\section*{Problem}

A metal--oxide--silicon capacitor has an oxide of thickness $t_{ox}=2$ nm on uniformly doped p-type silicon with acceptor density $N_A=10^{18}$ cm$^{-3}$. It is in equilibrium at $T=300$ K. Let $\psi_s$ be the potential of the silicon surface relative to the neutral bulk. Show that at $\psi_s=2\phi_F$

(a) the surface electron density equals the bulk hole density, which is $N_A$ when $n_i\ll N_A$;

(b) the inversion charge and the depletion charge respond equally to a small change of $\psi_s$;

(c) the charges themselves are in the ratio $Q_i/Q_b=\phi_t/(4\phi_F)$ to leading order in $\phi_t/\phi_F$;

(d) the gate voltage is $V_G=V_{FB}+2\phi_F+\gamma\sqrt{2\phi_F}$.

Give two derivations, state what each assumes, and evaluate the results.

\section*{Conventions and common premises}

The coordinate $x$ runs from the interface into the silicon, $\psi(x)$ vanishes in the neutral bulk, and $\mathcal E=-d\psi/dx$. The elementary charge is $q>0$, and $\phi_t=k_BT/q$. Acceptors are fully ionised, and both carriers obey Boltzmann statistics. Bulk densities $p_0$ and $n_0$ satisfy $p_0-n_0=N_A$ and $p_0n_0=n_i^2$. The Fermi potential is defined by
\begin{equation}
\phi_F=\phi_t\ln\frac{p_0}{n_i}=\phi_t\,\mathrm{arsinh}\frac{N_A}{2n_i},
\qquad n_0=p_0\,e^{-2\phi_F/\phi_t}.
\end{equation}
For $n_i\ll N_A$ this becomes $\phi_F=\phi_t\ln(N_A/n_i)$.

The charges per unit area in the silicon are both negative in depletion and inversion:
\begin{equation}
Q_i=-q\int_0^\infty (n-n_0)\,dx,\qquad
Q_b=-q\int_0^\infty (p_0-p)\,dx .
\end{equation}
The flat-band voltage $V_{FB}$ does not depend on bias, and the gate is an equipotential. With $C_{ox}=\varepsilon_{ox}/t_{ox}$ and $\gamma=\sqrt{2q\varepsilon_sN_A}/C_{ox}$, the voltage balance is
\begin{equation}
V_G=V_{FB}+\psi_s-\frac{Q_i+Q_b}{C_{ox}} .
\end{equation}

\section*{First derivation: integration over potential}

\textbf{(a)} The electron density is $n=n_0e^{\psi/\phi_t}$. At $\psi_s=2\phi_F$ it equals
\begin{equation}
n_s=n_0e^{2\phi_F/\phi_t}=p_0=N_A+n_0 .
\end{equation}
For $n_i\ll N_A$ this is $n_s=N_A$. The surface hole density is then $p_s=p_0e^{-2\phi_F/\phi_t}=n_0$, so the two carriers have exchanged their bulk densities.

\textbf{Field.} Write $u=\psi/\phi_t$ and $u_F=\phi_F/\phi_t$. Poisson's equation reads
\begin{equation}
\frac{d^2\psi}{dx^2}=\frac{qp_0}{\varepsilon_s}
\left[(1-e^{-u})+e^{-2u_F}(e^{u}-1)\right].
\end{equation}
Multiply by $2\,d\psi/dx$ and integrate from the bulk, where $\psi$ and its slope vanish:
\begin{equation}
\mathcal E^2=\frac{2qp_0\phi_t}{\varepsilon_s}\,G(u),\qquad
G(u)=e^{-u}+u-1+e^{-2u_F}(e^{u}-u-1).
\end{equation}
The field is thus a function of the local potential alone.

\textbf{(b)} Replace $dx$ by $-d\psi/\mathcal E$ in the two charges:
\begin{equation}
Q_i=-q\int_0^{\psi_s}\frac{n-n_0}{\mathcal E}\,d\psi,\qquad
Q_b=-q\int_0^{\psi_s}\frac{p_0-p}{\mathcal E}\,d\psi .
\end{equation}
The surface potential enters through the upper limits, so
\begin{equation}
\frac{dQ_i}{d\psi_s}=-\frac{q(n_s-n_0)}{\mathcal E_s},\qquad
\frac{dQ_b}{d\psi_s}=-\frac{q(p_0-p_s)}{\mathcal E_s}.
\end{equation}
Their ratio is
\begin{equation}
\frac{dQ_i}{dQ_b}=e^{-2u_F}\,\frac{e^{u_s}-1}{1-e^{-u_s}}
=e^{(\psi_s-2\phi_F)/\phi_t}.
\end{equation}
It equals 1 at $\psi_s=2\phi_F$, where both derivatives are $-qN_A/\mathcal E_s$. No expansion in $\phi_t/\phi_F$ was needed. Below this point the depletion charge takes the larger part of an added charge, and above it the inversion charge does.

\textbf{(d)} Insert $u=2u_F$ into $G$. The term $-1$ from the holes cancels the term $+1$ from the electrons, which leaves
\begin{equation}
G(2u_F)=2u_F\left(1-e^{-2u_F}\right).
\end{equation}
Because $p_0(1-e^{-2u_F})=N_A$, the surface field obeys $\mathcal E_s^2=4qN_A\phi_F/\varepsilon_s$. Gauss's law then gives
\begin{equation}
-(Q_i+Q_b)=\varepsilon_s\mathcal E_s=\sqrt{2q\varepsilon_sN_A\,(2\phi_F)}
=\gamma C_{ox}\sqrt{2\phi_F}.
\end{equation}
The voltage balance becomes $V_G=V_{FB}+2\phi_F+\gamma\sqrt{2\phi_F}$. The square root contains the total charge, electrons included.

\textbf{(c)} Let $r=Q_i/(Q_i+Q_b)$ at $\psi_s=2\phi_F$, and measure potential downward from the surface by $s=2u_F-u$. The integral for $Q_i$ gives
\begin{equation}
r=\frac{1}{2\sqrt{G(2u_F)}}\int_0^{2u_F}
\frac{e^{-s}-e^{-2u_F}}{\sqrt{G(2u_F-s)}}\,ds .
\end{equation}
The factor $e^{-s}$ confines the main contribution to $s$ of order one. There, apart from terms that carry $e^{-2u_F}$, $G(2u_F-s)=2u_F-(s+1-e^{-s})$. Expansion of the inverse square root for large $u_F$ gives
\begin{equation}
r=\frac{1}{4u_F}\left[1+\frac{1}{4u_F}\int_0^\infty e^{-s}(s+1-e^{-s})\,ds+\dots\right]
=\frac{1}{4u_F}\left[1+\frac{3}{8u_F}+\dots\right].
\end{equation}
With $Q_i/Q_b=r/(1-r)$,
\begin{equation}
\frac{Q_i}{Q_b}=\frac{\phi_t}{4\phi_F}\left[1+\frac{5\phi_t}{8\phi_F}+\dots\right],
\end{equation}
whose leading term is the required ratio.

\section*{Second derivation: layers in real space}

This route does not integrate Poisson's equation over potential. It places a thin electron layer in the field of a depleted slab and takes $n_i\ll N_A$, so that $p_0=N_A$.

\textbf{(a)} In the bulk the intrinsic level lies $q\phi_F$ above the Fermi level. A surface potential $2\phi_F$ lowers it by $2q\phi_F$, to $q\phi_F$ below the Fermi level. Hence $n_s=n_ie^{\phi_F/\phi_t}=N_A$. For other surface potentials $n_s=N_Ae^{(\psi_s-2\phi_F)/\phi_t}$.

\textbf{Depleted slab.} Let the charge density be $-qN_A$ for $0<x<W$ and zero beyond. Two integrations over $x$ give
\begin{equation}
\psi=\psi_s\left(1-\frac{x}{W}\right)^2,\qquad
\psi_s=\frac{qN_AW^2}{2\varepsilon_s},\qquad
\mathcal E_s=\frac{qN_AW}{\varepsilon_s}=\frac{2\psi_s}{W}.
\end{equation}
The depletion charge and its derivative follow:
\begin{equation}
Q_b=-qN_AW=-\sqrt{2q\varepsilon_sN_A\psi_s},\qquad
\frac{dQ_b}{d\psi_s}=-\frac{\varepsilon_s}{W}.
\end{equation}

\textbf{Electron layer.} Near the interface $\psi=\psi_s-\mathcal E_sx$ to first order in $x$, so
\begin{equation}
n=n_se^{-x/\lambda},\qquad
\lambda=\frac{\phi_t}{\mathcal E_s}=\frac{\phi_tW}{2\psi_s},\qquad
Q_i=-qn_s\lambda .
\end{equation}
At $x=\lambda$ the omitted quadratic term of the potential is $\psi_s\lambda^2/W^2=\phi_t^2/(4\psi_s)$. It is smaller than $\phi_t$ by the factor $\phi_t/(4\psi_s)$, so it does not affect the leading order.

\textbf{(c)} At $\psi_s=2\phi_F$ the surface electron density is $N_A$, so $Q_i=-qN_A\lambda$ and $Q_b=-qN_AW$. Their ratio is
\begin{equation}
\frac{Q_i}{Q_b}=\frac{\lambda}{W}=\frac{\phi_t}{4\phi_F}.
\end{equation}

\textbf{(b)} Since $n_s\propto e^{\psi_s/\phi_t}$ and $\lambda\propto\psi_s^{-1/2}$,
\begin{equation}
\frac{dQ_i}{d\psi_s}=\frac{Q_i}{\phi_t}\left(1-\frac{\phi_t}{2\psi_s}\right).
\end{equation}
To leading order at $\psi_s=2\phi_F$ this is
\begin{equation}
\frac{dQ_i}{d\psi_s}=-\frac{qN_A\lambda}{\phi_t}=-\frac{qN_A}{\mathcal E_s}
=-\frac{\varepsilon_s}{W}=\frac{dQ_b}{d\psi_s}.
\end{equation}
The inversion charge is smaller by $\phi_t/(4\phi_F)$, but it varies on the scale $\phi_t$, whereas $Q_b$ varies on the scale $2\psi_s=4\phi_F$. The two factors cancel.

\textbf{Consistency.} The electrons add their own share to the surface potential,
\begin{equation}
\delta=\frac{q}{\varepsilon_s}\int_0^\infty x\,n\,dx=\frac{qN_A\lambda^2}{\varepsilon_s}
=\frac{\phi_t^2}{4\phi_F}
\end{equation}
at the criterion. To leading order $d\delta/d\psi_s=\delta/\phi_t=\phi_t/(4\phi_F)$. The slab's part of $\psi_s$ thus changes by the fraction $\delta/(2\phi_F)=\phi_t^2/(8\phi_F^2)$ and its derivative by the fraction $\phi_t/(4\phi_F)$, so neither change affects the leading order.

\textbf{(d)} To leading order the oxide voltage comes from $Q_b$:
\begin{equation}
V_G=V_{FB}+2\phi_F+\frac{\sqrt{2q\varepsilon_sN_A(2\phi_F)}}{C_{ox}}
=V_{FB}+2\phi_F+\gamma\sqrt{2\phi_F}.
\end{equation}

\section*{What each route assumes}

Both routes assume uniform doping, full ionisation, classical Boltzmann carriers, equilibrium, silicon thick enough to contain a neutral bulk, and a bias-independent $V_{FB}$.

The first route adds no approximation for (a), (b) and (d), provided that $\phi_F$ is defined through $p_0$. It expands in $\phi_t/\phi_F$ for (c).

The second route adds $n_i\ll N_A$, an abrupt depletion edge, a linear potential across the electron layer and a slab field unchanged by the electrons. Its results for (b), (c) and (d) therefore hold to leading order in $\phi_t/\phi_F$.

The routes assign the charge in (d) differently. In the first, $Q_b$ equals the total charge times $1-r$, and $Q_i$ supplies the rest. In the second, the abrupt edge gives $Q_b$ the whole of that total, and $Q_i$ is dropped as a higher-order term.

\section*{Numerical evaluation}

The relative permittivity of silicon is 11.7 (compiled value, Ioffe Institute). The model uses an assumed intrinsic density $n_i=10^{10}$ cm$^{-3}$ and an assumed oxide relative permittivity of 3.9. The results are those of this model.

\begin{itemize}
\item Potentials: $\phi_t=25.9$ mV, $\phi_F=0.476$ V and $2\phi_F=0.952$ V.
\item Layers: $W=35.1$ nm and $\lambda=0.476$ nm.
\item Capacitances per unit area: $|dQ_i/d\psi_s|=|dQ_b/d\psi_s|=0.171\,C_{ox}$.
\item Charge ratio: the leading term $\phi_t/(4\phi_F)$ is 0.0136. Numerical integration of the expression for $r$ gives $Q_i/Q_b=0.0141$.
\item Gate voltage: $\gamma=0.334$ V$^{1/2}$, the oxide voltage is 0.326 V, and $V_G-V_{FB}=1.28$ V.
\end{itemize}

\textbf{Meaning of the criterion.} At $\psi_s=2\phi_F$ an added silicon charge divides equally between electrons and the depletion layer. The charge already present is mainly depletion charge, in the ratio found in (c). The criterion thus marks equality of the differential responses, while the accumulated charges remain unequal.

The ratio of the responses, $dQ_i/dQ_b$, passes through 1 at $\psi_s=2\phi_F$, whereas the ratio of the charges, $Q_i/Q_b$, is only 0.0141 there and reaches 1 at a higher surface potential. Both ratios are plotted against $\psi_s$ from the expressions of the first derivation, with $N_A=10^{18}$ cm$^{-3}$, $n_i=10^{10}$ cm$^{-3}$ and $T=300$ K held fixed.

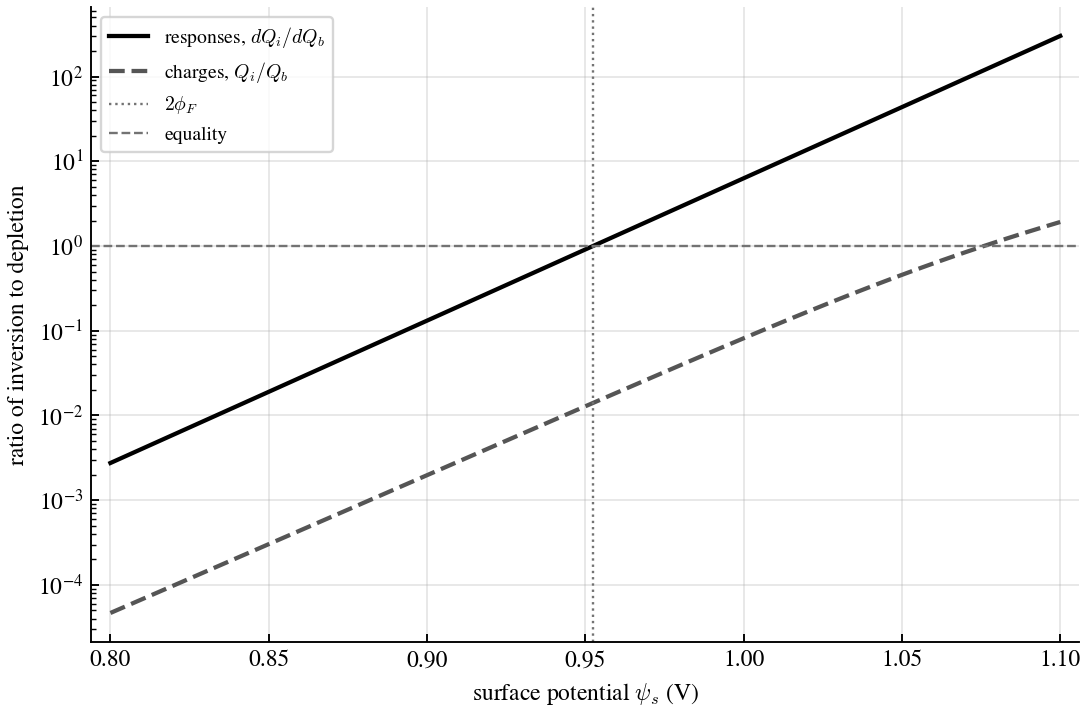

